# Superconformal growth from competition for surface sites: limits and scaling

**Student:** Magnesium oxide grows in a narrow feature from a magnesium borohydride-type precursor and water. Both pressures fall with depth. How can the rate rise?

**Lecturer:** Through site blocking. Call the precursor $a$ and water $b$. The premises are these:

- Both adsorb on the same sites in Langmuir equilibrium, and by-products hold no sites.
- The irreversible rate, in formula units per area and time, is $R=k\theta_a\theta_b$.
- The feature is isothermal, in steady state, and its shape is fixed.

With $x=K_aP_a$ and $y=K_bP_b$,

$$\theta_a=\frac{x}{1+x+y},\qquad \theta_b=\frac{y}{1+x+y}.$$

Differentiation gives

$$d\ln R=(1-2\theta_a)\,d\ln P_a+(1-2\theta_b)\,d\ln P_b .$$

A species with coverage above one half has a negative reaction order. A fall in its pressure raises the rate.

**Student:** The other species still has a positive order. Which one wins?

**Lecturer:** Diffusion decides. Let $z$ point into the feature, and let $S(z)>0$ be the film formation below $z$, per cross-section and time. Each formula unit consumes $n_i$ molecules of species $i$, so

$$-\frac{D_i}{k_BT}\frac{dP_i}{dz}=n_iS .$$

Insert this into $d\ln R$:

$$\frac{d\ln R}{dz}=k_BT\,S\left[(2\theta_a-1)\frac{n_a}{D_aP_a}+(2\theta_b-1)\frac{n_b}{D_bP_b}\right].$$

The rate rises with depth where the bracket is positive.

## Dimensional analysis

**Student:** That is eight quantities in one inequality. I can't scale anything with that.

**Lecturer:** Three groups suffice: $x$, $y$ and

$$\rho=\frac{n_aK_a/D_a}{n_bK_b/D_b}.$$

The bracket equals $(n_bK_b/D_b)\,\sigma$, with

$$\sigma=\rho\,\frac{2\theta_a-1}{x}+\frac{2\theta_b-1}{y}
=\frac{(x-y)(\rho y-x)-(x+\rho y)}{xy(1+x+y)} .$$

The criterion is therefore

$$\Sigma\equiv\frac{(x-y)(\rho y-x)}{x+\rho y}>1 .$$

Take $\rho>1$; for $\rho<1$, exchange the labels. Then $\Sigma>0$ requires $y<x<\rho y$. At $\rho=1$ the numerator is $-(x-y)^2$, and no pressures give a rising rate.

**Student:** So a large enough precursor excess does not guarantee it?

**Lecturer:** No. Beyond $x=\rho y$ the loss of scarce water outweighs the release of sites.

## Total pressure

**Student:** And if I raise both pressures together?

**Lecturer:** At fixed composition $\Sigma$ is proportional to total pressure, so the crossover lies at $\Sigma=1$. If $\Sigma>0$, dividing both pressures by the present $\Sigma$ brings you there. Write

$$\sigma=-\left(\frac{\rho}{x}+\frac1y\right)\frac{1-\Sigma}{1+x+y}.$$

For small $x$ and $y$ at fixed ratio,

$$\sigma\simeq-\left(\frac{\rho}{x}+\frac1y\right)(1-\Sigma-x-y).$$

For large pressures inside the wedge $y<x<\rho y$,

$$\sigma\simeq\frac{(x-y)(\rho y-x)}{xy(x+y)}\left(1-\frac1\Sigma-\frac1{x+y}\right).$$

The first limit has a falling rate, the second a rising one.

## One pressure at a time

**Student:** In a reactor I would turn one valve. Where are the edges then?

**Lecturer:** They are the roots of $(x-y)(\rho y-x)=x+\rho y$. For large $y$, put $x=y+\delta$ with finite $\delta$ and compare the terms proportional to $y$. Do the same with $x=\rho y-\epsilon$. The window is

$$y+\frac{\rho+1}{\rho-1}<x<\rho y-\frac{2\rho}{\rho-1},$$

up to terms of order $1/y$. Read at fixed large $x$, the same edges give

$$\frac{x}{\rho}+\frac{2}{\rho-1}<y<x-\frac{\rho+1}{\rho-1}.$$

Too little water and too much water both end the rise.

**Student:** What is the least water that works at any precursor pressure?

**Lecturer:** Set $r=x/y$. The boundary is

$$y_c(r)=\frac{r+\rho}{(r-1)(\rho-r)},\qquad 1<r<\rho .$$

It diverges at both ends. Its stationary condition $r^2+2\rho r-\rho(\rho+2)=0$ has one positive root, so the minimum is at

$$r_m=-\rho+\sqrt{2\rho(\rho+1)},\qquad
y_m=\frac{1}{1+3\rho-2\sqrt{2\rho(\rho+1)}} .$$

Its two limits are

$$y_m\simeq\frac{8}{(\rho-1)^2}\left[1+\frac34(\rho-1)\right]\quad(\rho\to1),$$

$$y_m\simeq\frac{(1+\sqrt2)^2}{\rho}\left[1+\frac{1+\sqrt2}{\rho}\right]\quad(\rho\to\infty).$$

The leading terms cross at $\rho=$ 3.04.

## Depth

**Student:** Your criterion is local. If the rate rises at the mouth, does it rise all the way down?

**Lecturer:** That needs the pressure profiles. Take a round via of diameter $w$, depth $L$ and aspect ratio $A=L/w$. Assume Knudsen transport with the long-tube diffusivity

$$D_i=\frac{w v_i}{3},\qquad v_i=\sqrt{\frac{8k_BT}{\pi m_i}} .$$

With $\xi=z/w$ and $g=\theta_a\theta_b$, the balance over wall and bottom gives

$$x''=qg,\quad y''=\frac{q}{\rho}g,\quad
x'(A)=-\frac q4g,\quad y'(A)=-\frac{q}{4\rho}g,$$

$$q=\frac{12\,n_aK_ak\,k_BT}{v_a}.$$

The groups are now the mouth values $x_0,y_0$, together with $\rho$, $q$ and $A$. The diameter has cancelled.

Subtraction gives $(x-\rho y)''=0$ with zero slope at the bottom. Hence $c=\rho y-x$ is constant through the via, and

$$g=\frac{\rho x(x+c)}{[\rho+c+(1+\rho)x]^2}.$$

For $c>2\rho/(\rho-1)$ this has one maximum at positive $x$:

$$x_*=\frac{c(\rho+c)}{c(\rho-1)-2\rho},\qquad
g_*=\frac{c^2}{4(\rho+c)(c-1)} .$$

If $x_0>x_*$, the rate rises until $x$ has fallen to $x_*$. Any deeper part of the via with $x<x_*$ has a falling rate.

**Student:** Then give me the shallow and deep limits.

**Lecturer:** For a small pressure drop, hold $g$ at its mouth value $g_0$. Two integrations give $x_0-x(A)=qg_0(A^2/2+A/4)$. To first order in $q$,

$$\ln\frac{R_{\rm bottom}}{R_{\rm mouth}}\simeq
\frac q\rho\left(\frac{A^2}{2}+\frac A4\right)
\frac{(x_0-y_0)(\rho y_0-x_0)-(x_0+\rho y_0)}{(1+x_0+y_0)^3}.$$

In the deep limit with $c>0$ the precursor runs out first. There

$$g=\kappa x(1+bx+\dots),\quad \kappa=\frac{\rho c}{(\rho+c)^2},\quad
b=\frac1c-\frac{2(1+\rho)}{\rho+c}.$$

In a bottomless via, multiply $x''=qg$ by $x'$ and integrate from $x=0$. The result is

$$-\frac{x'}{x}\simeq\sqrt{q\kappa}\left(1+\frac{bx}{3}\right),$$

so the leading decay length is $w/\sqrt{q\kappa}$.

**Student:** Between those limits there must be an aspect ratio that puts the maximum exactly at the bottom.

**Lecturer:** The first integral of $x''=qg$ supplies it:

$$A_*=\int_{x_*}^{x_0}\frac{dx}{\sqrt{(qg_*/4)^2+2q\int_{x_*}^{x}g(s)\,ds}} .$$

There is also a bound. Since $g\le g_*$, the total drop of $x$ is at most $qg_*(A^2/2+A/4)$. The rate therefore rises down to the bottom for every

$$A<A_{\rm safe}=-\frac14+\sqrt{\frac1{16}+\frac{2(x_0-x_*)}{qg_*}} .$$

## Numbers for the oxide model

**Student:** Now put in magnesium oxide.

**Lecturer:** The inputs describe a model of this chemistry. The exercise sets 500 K, mouth pressures of 0.5 Pa precursor and 0.5 Pa water, and molecular masses of 168 amu and 18 amu. The assumed parameters are:

- $n_a=$ 1 and $n_b=$ 1;
- $K_a=$ 100 Pa⁻¹ and $K_b=$ 10 Pa⁻¹;
- $k=$ 10¹⁹ m⁻² s⁻¹.

| Quantity | Model value |
|---|---:|
| $x_0$ | 50 |
| $y_0$ | 5 |
| $\rho$ | 30.6 |
| $\Sigma$ at the mouth | 22.8 |
| least scaled water pressure $y_m$ | 0.207 |
| precursor window at fixed water pressure | 0.0608 to 1.51 Pa |
| water window at fixed precursor pressure | 0.171 to 4.89 Pa |
| $q$ | 0.330 |
| $x_*$ | 4.60 |
| peak rate divided by mouth rate | 2.44 |
| $A_{\rm safe}$ | 37.4 |
| $A_*$ | 40.9 |
| deep decay length in diameters | 4.14 |

The pressure crossover follows from $\Sigma$: dividing both pressures by 22.8 removes the rise at the mouth. The large-$y$ formula puts the lower precursor edge at 0.0607 Pa, beside the root in the table.

Precursor pressure is varied along the horizontal axis, and the two edges with $\Sigma=1$ give the water pressures between which the rate rises with depth, for fixed $K_a=$ 100 Pa⁻¹, $K_b=$ 10 Pa⁻¹ and $\rho=$ 30.6. The window closes at low pressure and approaches the wedge $y<x<\rho y$ at high pressure. The mouth of the model via lies inside it.

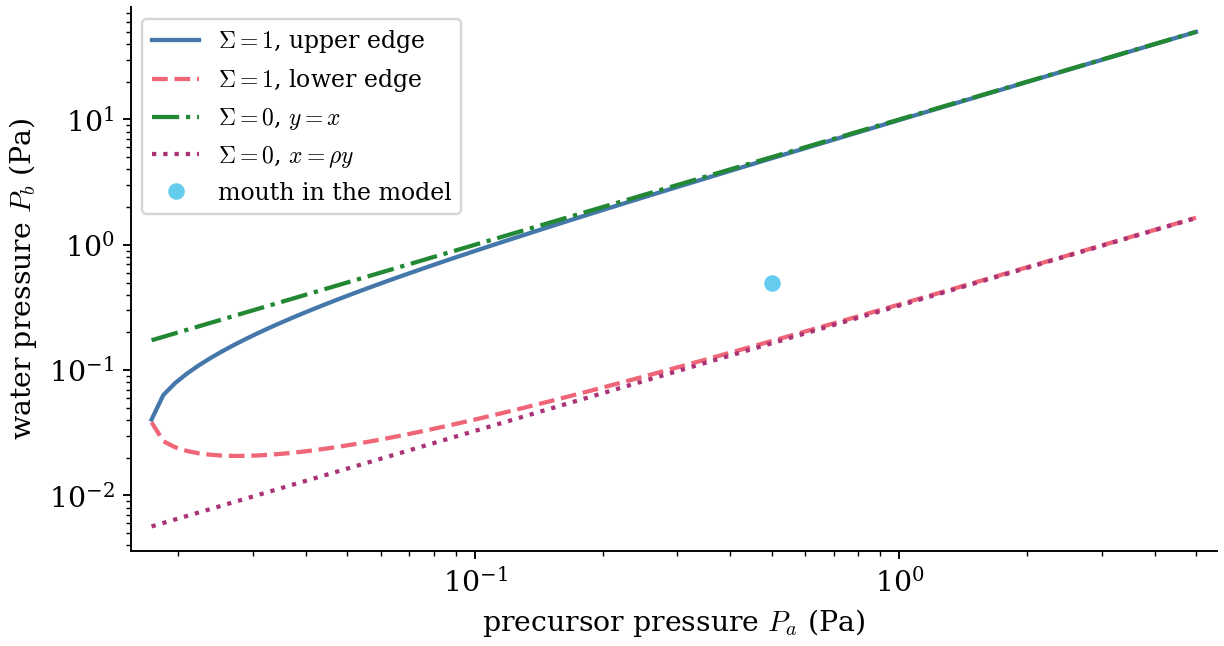

**Student:** The adsorption constants already favour the precursor. Does its slower diffusion matter at all?

**Lecturer:** Solve $\Sigma=1$ for $\rho$ at these pressures:

$$\rho_c=\frac{x_0(1+x_0-y_0)}{y_0(x_0-y_0-1)}= \text{the threshold, for }x_0>1+y_0 .$$

Its value is 10.5. Equal diffusivities would give $\rho=$ 10, below the threshold. The Knudsen factor $\sqrt{m_a/m_b}$ lifts $\rho$ to 30.6, above it. In this model the mass difference turns a falling rate at the mouth into a rising one.

**Student:** Then a via with aspect ratio 10 should already show a large gain at the bottom.

**Lecturer:** The shallow formula gives a logarithmic gain of 0.0143 there. The peak ratio in the table requires $x$ to fall from $x_0$ to $x_*$, and the bottom reaches that point at $A_*$. Site competition fixes the available gain through $x_0$, $y_0$ and $\rho$; the group $q$ fixes the aspect ratio at which the via uses it.